# High-temperature phonon entropy and the logarithmic frequency moment

## What I want, and the premises

I want the vibrational free energy of a crystal at high temperature, written with as few properties of the phonon spectrum as possible, and from it the entropy difference of two phases of one element. The premises are:

1. Each phase is a harmonic crystal of $N$ equal atoms of mass $M$ in three dimensions, with one atom per primitive cell. Its volume is fixed.
2. The frequencies $\omega_{\mathbf q s}$ do not depend on temperature. They are positive, except for the three uniform translations.
3. The free energy per atom is $E_0+F$, where $E_0$ is the static lattice energy and $F$ the vibrational part. Electronic excitations and defects are left out.

I write $k$ for Boltzmann's constant and $\omega$ for angular frequency. All extensive quantities are per atom. The zero of $F$ is the static lattice, so $F$ contains the zero-point energy.

Angle brackets denote the average over the spectrum,
$$\langle f\rangle=\frac{1}{3N}\sum_{\mathbf q s} f(\omega_{\mathbf q s}),$$
taken for $N\to\infty$, when the sum over $\mathbf q$ becomes an average over the Brillouin zone. The three translations are omitted; their share $3/(3N)$ of the modes vanishes in this limit.

The two moments I need are
$$\ln\omega_0=\langle\ln\omega\rangle,\qquad \omega_2^2=\langle\omega^2\rangle .$$
The first is shorthand for $\ln(\omega_0/\omega_u)=\langle\ln(\omega/\omega_u)\rangle$ with any unit $\omega_u$. The choice of $\omega_u$ drops out because the weights in the average add up to one. So $\omega_0$ is the geometric mean frequency and $\omega_2$ the root-mean-square frequency.

I check that $\omega_0$ is not spoiled by soft acoustic modes. For a crystal with nonzero sound velocities, $\omega\propto q$ near $q=0$ along each direction, and the zone integral contains $\int q^2\ln q\,dq$. This converges at $q=0$, so the logarithmic moment is finite.

## One mode

A harmonic mode has levels $\hbar\omega(n+\tfrac12)$. With $x=\hbar\omega/kT$ its partition function is a geometric series,
$$Z=\sum_{n=0}^{\infty}e^{-x(n+1/2)}=\frac{e^{-x/2}}{1-e^{-x}}=\frac{1}{2\sinh(x/2)} .$$
Its free energy is therefore
$$\frac{F_1}{kT}=-\ln Z=\frac{x}{2}+\ln(1-e^{-x})=\ln\!\left(2\sinh\frac x2\right).$$

The first form shows the zero-point energy as the term $x/2$. The last form shows what becomes of it at small $x$: $2\sinh(x/2)$ is odd in $x$, so $2\sinh(x/2)/x$ is even and its logarithm has no linear term. The thermal part $\ln(1-e^{-x})$ must therefore contain $-x/2$, which cancels the zero-point energy. If I use the high-temperature form of $F_1$ and add a zero-point energy to it, I count that energy twice.

## The expansion with a bound on the remainder

I separate the logarithm of $x$:
$$\ln\!\left(2\sinh\frac x2\right)=\ln x+\ln\frac{\sinh(x/2)}{x/2}.$$
For the second term I use Euler's product for the hyperbolic sine,
$$\frac{\sinh(x/2)}{x/2}=\prod_{n=1}^{\infty}(1+u_n),\qquad u_n=\frac{x^2}{4\pi^2n^2}.$$

For $u\ge0$ I have $1-u\le 1/(1+u)\le1$. Integrating from $0$ to $u$ gives
$$u-\frac{u^2}{2}\le\ln(1+u)\le u .$$
I sum this over $n$, using $\sum n^{-2}=\pi^2/6$ and $\sum n^{-4}=\pi^4/90$:
$$\sum_n u_n=\frac{x^2}{4\pi^2}\,\frac{\pi^2}{6}=\frac{x^2}{24},\qquad
\frac12\sum_n u_n^2=\frac{x^4}{32\pi^4}\,\frac{\pi^4}{90}=\frac{x^4}{32\cdot90}.$$
Hence, for every $x>0$,
$$\frac{F_1}{kT}=\ln x+\frac{x^2}{24}-r_F(x),\qquad 0\le r_F(x)\le\frac{x^4}{32\cdot90}.$$

## Sum over modes

There are three modes per atom, so $F=3\langle F_1\rangle$. The average of $\ln x$ is
$$\langle\ln x\rangle=\left\langle\ln\frac{\hbar\omega}{kT}\right\rangle=\ln\frac{\hbar\omega_0}{kT},$$
and the average of $x^2$ is $(\hbar\omega_2/kT)^2$. This gives
$$\boxed{F=3kT\left[\ln\frac{\hbar\omega_0}{kT}+\frac1{24}\left(\frac{\hbar\omega_2}{kT}\right)^2-\langle r_F\rangle\right]}$$
with $0\le\langle r_F\rangle\le\tfrac12\langle\sum_n u_n^2\rangle$.

The leading term is the classical one. To see this I integrate the Boltzmann factor of one mode, with mass-weighted coordinate $u$ and momentum $p$, over phase space in units of $2\pi\hbar$:
$$Z_{\rm cl}=\int\!\!\int\frac{du\,dp}{2\pi\hbar}\,e^{-(p^2+\omega^2u^2)/2kT}
=\frac{1}{2\pi\hbar}\sqrt{2\pi kT}\,\sqrt{\frac{2\pi kT}{\omega^2}}=\frac{kT}{\hbar\omega}.$$
So $-kT\ln Z_{\rm cl}=kT\ln x$. The classical free energy sees the whole spectrum through the single number $\omega_0$.

## Entropy

An inequality for $F$ does not by itself give one for its derivative, so I return to one mode. Since $x\propto1/T$, I have $T\,dx/dT=-x$. With $\phi(x)=\ln(2\sinh(x/2))$,
$$\frac{S_1}{k}=-\frac{d}{dT}\bigl[T\phi\bigr]=x\phi'(x)-\phi(x)=\frac x2\coth\frac x2-\ln\!\left(2\sinh\frac x2\right).$$

Into $x\phi'-\phi$ I insert the product form $\phi=\ln x+\sum_n\ln(1+u_n)$. Because $x\,du_n/dx=2u_n$,
$$\frac{S_1}{k}=1-\ln x+\sum_n g(u_n),\qquad g(u)=\frac{2u}{1+u}-\ln(1+u).$$

The function $g$ vanishes at $u=0$ and has the derivative $g'(u)=(1-u)/(1+u)^2$. From it I form two combinations:
$$1-g'=\frac{3u+u^2}{(1+u)^2}\ge0,\qquad g'-1+3u=\frac{5u^2+3u^3}{(1+u)^2}\ge0 .$$
Integrating both from $0$ to $u$ gives $u-\tfrac32u^2\le g(u)\le u$. With the same two sums over $n$ as before,
$$\frac{S_1}{k}=1-\ln x+\frac{x^2}{24}-r_S(x),\qquad 0\le r_S(x)\le\frac{x^4}{960}.$$

Summed over the three modes per atom, this becomes
$$S=3k\left[1+\ln\frac{kT}{\hbar\omega_0}+\frac1{24}\left(\frac{\hbar\omega_2}{kT}\right)^2-\langle r_S\rangle\right].$$

## Two phases of one element

I call the phases $a$ and $b$ and subtract. Both have three modes per atom, so the terms $3k$ and $3k\ln(kT/\hbar)$ are the same in both phases and cancel. With them go the temperature and Planck's constant from the leading term:
$$\boxed{S_b-S_a=3k\ln\frac{\omega_{0a}}{\omega_{0b}}+\frac{\hbar^2}{8kT^2}\left(\omega_{2b}^2-\omega_{2a}^2\right)+\rho_S}$$
The remainder is $\rho_S=3k(\langle r_S\rangle_a-\langle r_S\rangle_b)$. Both averages are nonnegative, so the modulus of their difference is at most the larger of the two:
$$|\rho_S|\le\frac{k}{320}\left(\frac{\hbar}{kT}\right)^4\max\left(\langle\omega^4\rangle_a,\langle\omega^4\rangle_b\right).$$

The first term is the classical entropy difference $\Delta S_{\rm cl}$. Under premise 2 it is independent of $T$, and the phase with the smaller geometric mean frequency has the larger classical entropy. The second term falls off as $1/T^2$. It is governed by a different moment, so its sign is not tied to the sign of the first.

For the free energies I write $\Delta E=E_{0b}-E_{0a}$ and keep the first quantum term:
$$\Delta F_{\rm tot}=\Delta E-T\,\Delta S_{\rm cl}+\frac{C}{T},\qquad C=\frac{\hbar^2}{8k}\left(\omega_{2b}^2-\omega_{2a}^2\right).$$
As a check on signs, $-d(C/T)/dT=C/T^2$, which is the second term of the entropy difference.

At zero pressure and fixed volumes the Gibbs and Helmholtz energies coincide, so the phases are in equilibrium where $\Delta F_{\rm tot}=0$. Without the quantum term this happens at $T_{\rm cl}=\Delta E/\Delta S_{\rm cl}$, provided both quantities have the same sign. With it, I multiply by $-T$ and solve $\Delta S_{\rm cl}T^2-\Delta E\,T-C=0$. For $\Delta E$ and $\Delta S_{\rm cl}$ positive, the root that goes over into $T_{\rm cl}$ for $C\to0$ is
$$T_{\rm q}=\frac{\Delta E+\sqrt{\Delta E^2+4\,\Delta S_{\rm cl}\,C}}{2\,\Delta S_{\rm cl}} .$$

## The moments from force constants

The squared frequencies at $\mathbf q$ are the eigenvalues of the $3\times3$ dynamical matrix $D(\mathbf q)$. The product of the eigenvalues is the determinant and their sum is the trace. Therefore
$$\ln\omega_0=\frac16\,\langle\ln\det D\rangle_{\mathbf q},\qquad \omega_2^2=\frac13\,\langle\operatorname{tr}D\rangle_{\mathbf q}.$$
I do not need the individual frequencies for either moment.

With $D=\Phi/M$, where $\Phi(\mathbf q)$ is the force-constant matrix, the mass drops out of the classical difference:
$$\Delta S_{\rm cl}=\frac k2\Bigl[\langle\ln\det\Phi_a\rangle_{\mathbf q}-\langle\ln\det\Phi_b\rangle_{\mathbf q}\Bigr].$$
The quantum term keeps a factor $1/M$.

For central springs of stiffness $K_{\mathbf R}$ along the unit vectors $\mathbf n$ to the neighbours at $\mathbf R$, the force on the atom at the origin is $\sum_{\mathbf R}K_{\mathbf R}\,\mathbf n\,[\mathbf n\cdot(\mathbf u_{\mathbf R}-\mathbf u_0)]$. I insert a plane wave and combine $\mathbf R$ with $-\mathbf R$:
$$\Phi(\mathbf q)=\sum_{\mathbf R}K_{\mathbf R}\,\mathbf n\mathbf n^{T}\,(1-\cos\mathbf q\cdot\mathbf R).$$

## Illustration: fcc and bcc phases of a model wiring metal

I take a model elemental wiring metal with the atomic mass of copper, $M=$ 63.546 amu, in an fcc phase ($a$) and a bcc phase ($b$). All stiffnesses and the static energy difference are assumed parameters, so the results belong to the model and not to copper:

- fcc: nearest-neighbour stiffness $K=$ 1.8 eV/Å$^2$ (assumed);
- bcc: first- and second-neighbour stiffnesses $K_1=$ 1.9 eV/Å$^2$ and $K_2=$ 0.5 eV/Å$^2$ (assumed);
- static energy of bcc above fcc: $\Delta E=$ 15 meV per atom (assumed).

**Matrices.** With the cubic lattice constant $d$ of the respective phase I set $\theta_i=q_id/2$, $c_i=\cos\theta_i$ and $s_i=\sin\theta_i$. The sum over the 12 fcc neighbours gives
$$\Phi_{xx}/K=4-2c_x(c_y+c_z),\qquad \Phi_{xy}/K=2s_xs_y .$$
The sum over the 8 first and 6 second bcc neighbours gives
$$\Phi_{xx}=\tfrac83K_1(1-c_xc_yc_z)+4K_2s_x^2,\qquad \Phi_{xy}=\tfrac83K_1s_xs_yc_z .$$
The other elements follow by permuting the indices.

**Sampling.** The eigenvalues have period $2\pi$ in each $\theta_i$ and do not change when one $\theta_i$ changes sign. The zone average is thus an average over $0<\theta_i<\pi$. As part of the model I replace it by the eight points with each $\theta_i$ equal to $\pi/4$ or $3\pi/4$. There $s_i=1/\sqrt2$ and $c_i=\pm1/\sqrt2$.

**fcc.** At the two points where all $c_i$ have the same sign, the diagonal is $K(2,2,2)$ and the other elements are $K$, so the eigenvalues are $K(1,1,4)$. At the other six points the diagonal is $K(6,4,4)$ in some order and the other elements are $K$ in modulus, with a positive product, so the eigenvalues are $K(3,4,7)$. The determinant of $\Phi/K$ is the product of the three numbers in the bracket, and the two kinds of points have weights $\tfrac14$ and $\tfrac34$:
$$\langle\ln\det(\Phi/K)\rangle=\tfrac14\ln4+\tfrac34\ln(3\cdot4\cdot7)=\ln4+\tfrac34\ln21 .$$
Hence
$$\omega_{0a}=\sqrt{K/M}\,\bigl(4\cdot21^{3/4}\bigr)^{1/6},\qquad \omega_{2a}=2\sqrt{K/M} .$$

**bcc.** All diagonal elements are equal, and the off-diagonal ones have equal modulus. The eigenvalues then depend on the signs only through the product of the three off-diagonal elements, which has the sign of $c_xc_yc_z$. Each sign occurs at four points. In units of $K_1$, with $\kappa=K_2/K_1$, the eigenvalues are

| sign of $c_xc_yc_z$ | single | double |
|---|---|---|
| $+$ | $\mu_1=(8+2\sqrt2)/3+2\kappa$ | $\mu_2=(8-4\sqrt2)/3+2\kappa$ |
| $-$ | $\mu_3=(8-2\sqrt2)/3+2\kappa$ | $\mu_4=(8+4\sqrt2)/3+2\kappa$ |

All are positive. The moments are
$$\omega_{0b}=\sqrt{K_1/M}\,\bigl(\mu_1\mu_2^2\mu_3\mu_4^2\bigr)^{1/12},\qquad \omega_{2b}^2=\frac{8K_1/3+2K_2}{M}.$$

**Numbers.** The geometric mean phonon energies are $\hbar\omega_{0a}=$ 20.1 meV and $\hbar\omega_{0b}=$ 18.5 meV. The root-mean-square ones are $\hbar\omega_{2a}=$ 21.8 meV and $\hbar\omega_{2b}=$ 20.0 meV. The classical entropy difference is
$$\Delta S_{\rm cl}=3k\ln\frac{\omega_{0a}}{\omega_{0b}},$$
which is 0.250 $k$ per atom, or 2.07 J/(mol K), in favour of bcc.

At 300 K the first quantum term adds −0.0139 $k$, giving 0.236 $k$. The full harmonic sum over the same modes gives 0.236 $k$, and the bound on $|\rho_S|$ is 0.00196 $k$.

The full harmonic entropy difference drops further below its classical value as the temperature falls. It is plotted for the eight-point model, with the stiffnesses fixed at $K=$ 1.8 eV/Å$^2$, $K_1=$ 1.9 eV/Å$^2$ and $K_2=$ 0.5 eV/Å$^2$, beside the classical term alone and the expansion with the first quantum term. The expansion is close to the full sum at 300 K but falls well below it at the cold end.

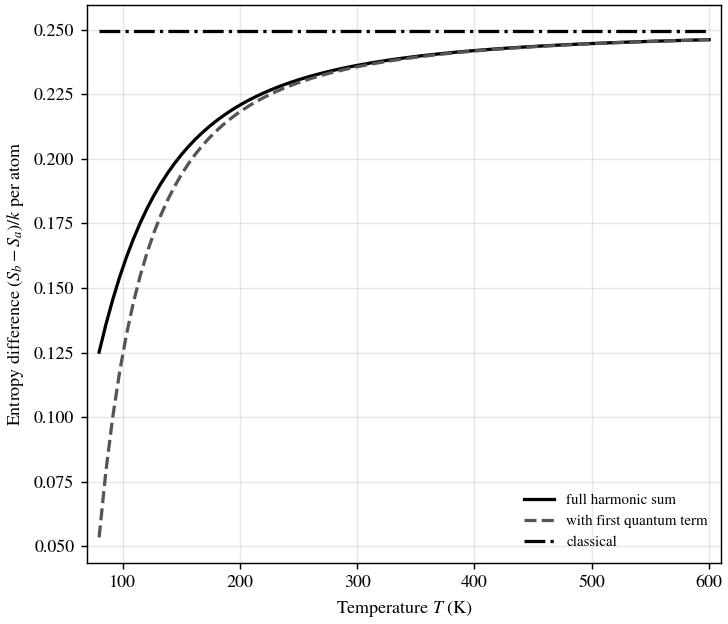

The classical crossing temperature is $T_{\rm cl}=$ 697.5 K. Since $\omega_{2b}<\omega_{2a}$, the constant $C$ is negative and favours bcc, so the crossing moves down to $T_{\rm q}=$ 690.3 K. The full harmonic free energies cross at 690.3 K.

Finally I halve the mesh spacing, with $\theta_i$ now an odd multiple of $\pi/8$ in the same interval. The determinant formula then gives $\Delta S_{\rm cl}=$ 0.291 $k$ per atom for the same springs, in place of 0.250 $k$ from the eight points.